## Prismatic loop punching: the energy condition and the barrier

**Model.** A spherical precipitate of radius $R$ holds a constant excess pressure $P$ over an isotropic elastic matrix with shear modulus $G$ and Poisson ratio $\nu$. It emits one circular prismatic loop with Burgers vector of magnitude $b$. The loop grows through radii $\rho$ from $r_0$ to $R$, and this is the model's one route. Loop–precipitate interaction is left out, and the core energy is absorbed in the cutoff $r_0$. A loop of radius $\rho$ makes room for a volume $\pi\rho^2b$, so the energy change is

$$W(\rho)=K\rho\left[\ln\frac{8\rho}{r_0}-1\right]-\pi bP\rho^2,\qquad K=\frac{Gb^2}{2(1-\nu)}.$$

The germanium-doped matrix is assumed to have the elastic constants of silicon (compiled values, Oses 2018), also at 950 °C. Their Voigt average gives $G=$ 68.0 GPa and $\nu=$ 0.218. Further inputs are $P=$ 2 GPa and the assumed lengths $b=$ 0.4 nm and $r_0=$ 0.4 nm.

### Wrong attempt

*This attempt is wrong; its error is located below.*

Punching lowers the energy or leaves it unchanged if $W(R)\le0$, hence

$$R\ge\frac{Gb\,[\ln(8R/r_0)-1]}{2\pi(1-\nu)P}.$$

Equality holds at $R_c=$ 12.5 nm. "Therefore every precipitate with $R\ge R_c$ punches a loop, and one of radius 15 nm does so during a 16 h anneal."

### Symptom

At $R=R_c$ the completed loop costs nothing, yet a loop of radius $R_c/2$ on the way to it costs 427 eV.

### Faulty line

The faulty line is the one beginning "Therefore". The sign of $W(R)$ compares the end states, while the rate depends on the highest energy between them.

### Mended derivation

Let $A=K/(\pi bP)$, so that

$$\frac{dW}{d\rho}=K\left[\ln\frac{8\rho}{r_0}-\frac{2\rho}{A}\right].$$

Take $2r_0<A\ln8$, which the inputs satisfy. The slope is then positive at $r_0$; being concave in $\rho$ and negative at large $\rho$, it changes sign once, at

$$\rho^*=\frac A2\ln\frac{8\rho^*}{r_0}.$$

Since $\ln 8>2$, also $W(r_0)>0$. Thus $W$ rises to a maximum at $\rho^*$ and then falls through its single zero, $R_c>\rho^*$. The inequality for $R$ is therefore equivalent to $R\ge R_c$ and is necessary for punching without a net energy cost. Every such precipitate still faces the barrier

$$W^*=W(\rho^*)=K\rho^*\left[\frac12\ln\frac{8\rho^*}{r_0}-1\right].$$

At fixed $P$ this barrier does not depend on $R$, so a larger precipitate does not lower it.

For thermally activated attempts at frequency $f$ during time $t$, the expected number of loops is

$$n=ft\,e^{-W^*/k_BT}.$$

For $R\ge R_c$, reaching $n\ge1$ requires

$$W^*\le k_BT\ln(ft).$$

### Size of the error

The maximum lies at $\rho^*=$ 6.80 nm, with $W^*=$ 430 eV. For an assumed $f=$ 10¹³ s$^{-1}$, the anneal permits a barrier of 4.31 eV. The omitted barrier exceeds this by a factor of 99.8, and $\log_{10}n=$ −1750.

$W$ rises to a maximum at $\rho^*$ and then falls through its single zero at $R_c$, as the plot of $W(\rho)$ shows for $P=$ 2 GPa, $b=$ 0.4 nm, $r_0=$ 0.4 nm and the elastic constants above. A loop that grows to 15 nm ends at negative energy, but on the way it must pass the maximum. The barrier permitted by the anneal, drawn as a horizontal line, lies barely above zero on this scale.

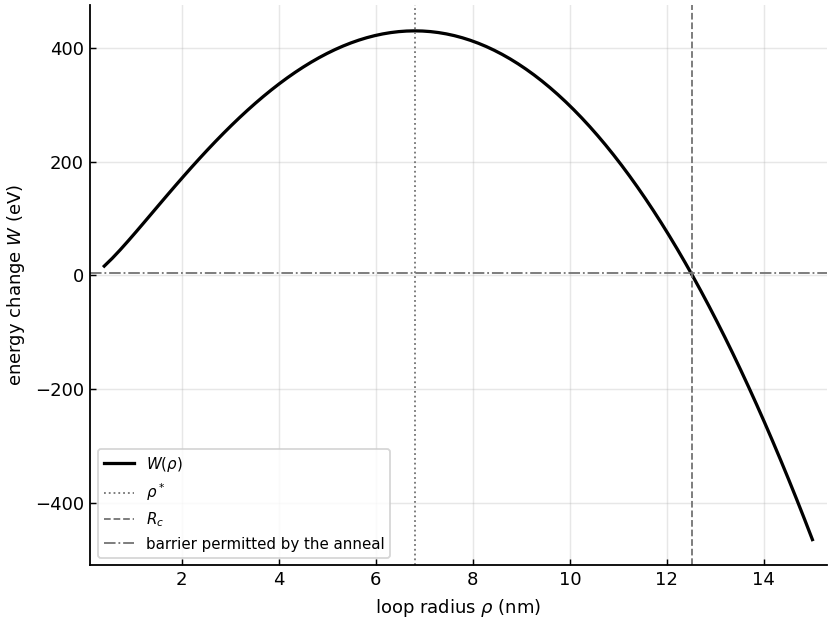

The precipitate of radius 15 nm meets the energy condition, but the model predicts no loop from it during the anneal. The value $R_c$ stands as the minimum size for punching without a net energy cost; the claim that this size suffices for punching during the anneal is false.